# Thermal loss of the main oxygen line in silicon

Interstitial oxygen in silicon vibrates quickly along the Si–O–Si axis and moves slowly across it. The main infrared line, near 1136 cm⁻¹, starts from the ground state of both motions, so heating either one weakens it. We compare the two losses in a model of an isolated defect, with parameters chosen to resemble the observed low-temperature spectrum.

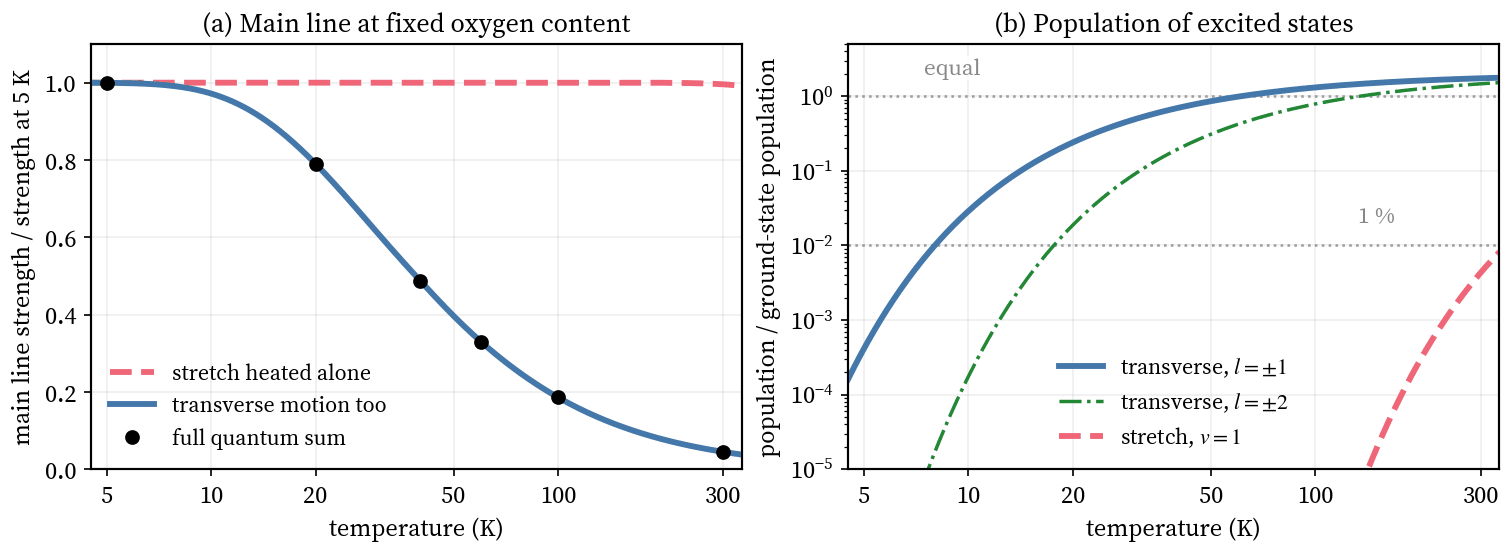

**Figure 1.** Thermal weakening of the main line at fixed oxygen content. **(a)** Line strength relative to 5 K. Dashed: only the stretch is heated. Solid: the transverse motion is heated, using a sum over low levels below 30 K, a semiclassical sum with quantum correction above 50 K, and a smooth blend between. Points: sum over the transverse quantum states. **(b)** Populations relative to the ground state, for the first stretch excitation ($v=1$) and for the lowest transverse states of angular momentum $l=\pm1$ and $\pm2$ about the axis; each $\pm l$ pair is counted together. Dotted lines mark ratios of 1 and 0.01.

## Which motion matters, and where

The stretch is negligible throughout the range: its dashed curve in Fig. 1b stays below the 1% line even at the right-hand edge. The transverse motion crosses that line far to the left. The temperature at which the solid blue curve does so is the practical limit for using a 5 K calibration of the main line uncorrected, if an error of 1% is acceptable.

Just above this limit, one excited pair explains nearly all of the loss. At 20 K the blue and green curves in Fig. 1b give ratios of about 0.24 and 0.02, hence a relative strength of $1/(1+0.24+0.02)\approx0.79$, which lands on the black point in Fig. 1a.

## From one excited pair to many states

By 60 K the same sum falls short. The ground state and the two pairs contribute $1+1+0.4=2.4$, whereas the black point at 0.33 requires a total of about 3.0. The missing 0.6 means that a fifth of the defects already occupy higher transverse states. At 300 K the point near 0.05 requires a total of about 20, of which the states drawn supply only about 4. Neither pair can exceed a ratio of 2, its degeneracy, so the continued fall of the main line reflects the growing number of accessible states.

This loss is a redistribution: in the model, the absorption integrated over the whole band stays constant. Near room temperature the component lines overlap, and the solid curve then gives the share of one component, not the height of a resolved peak.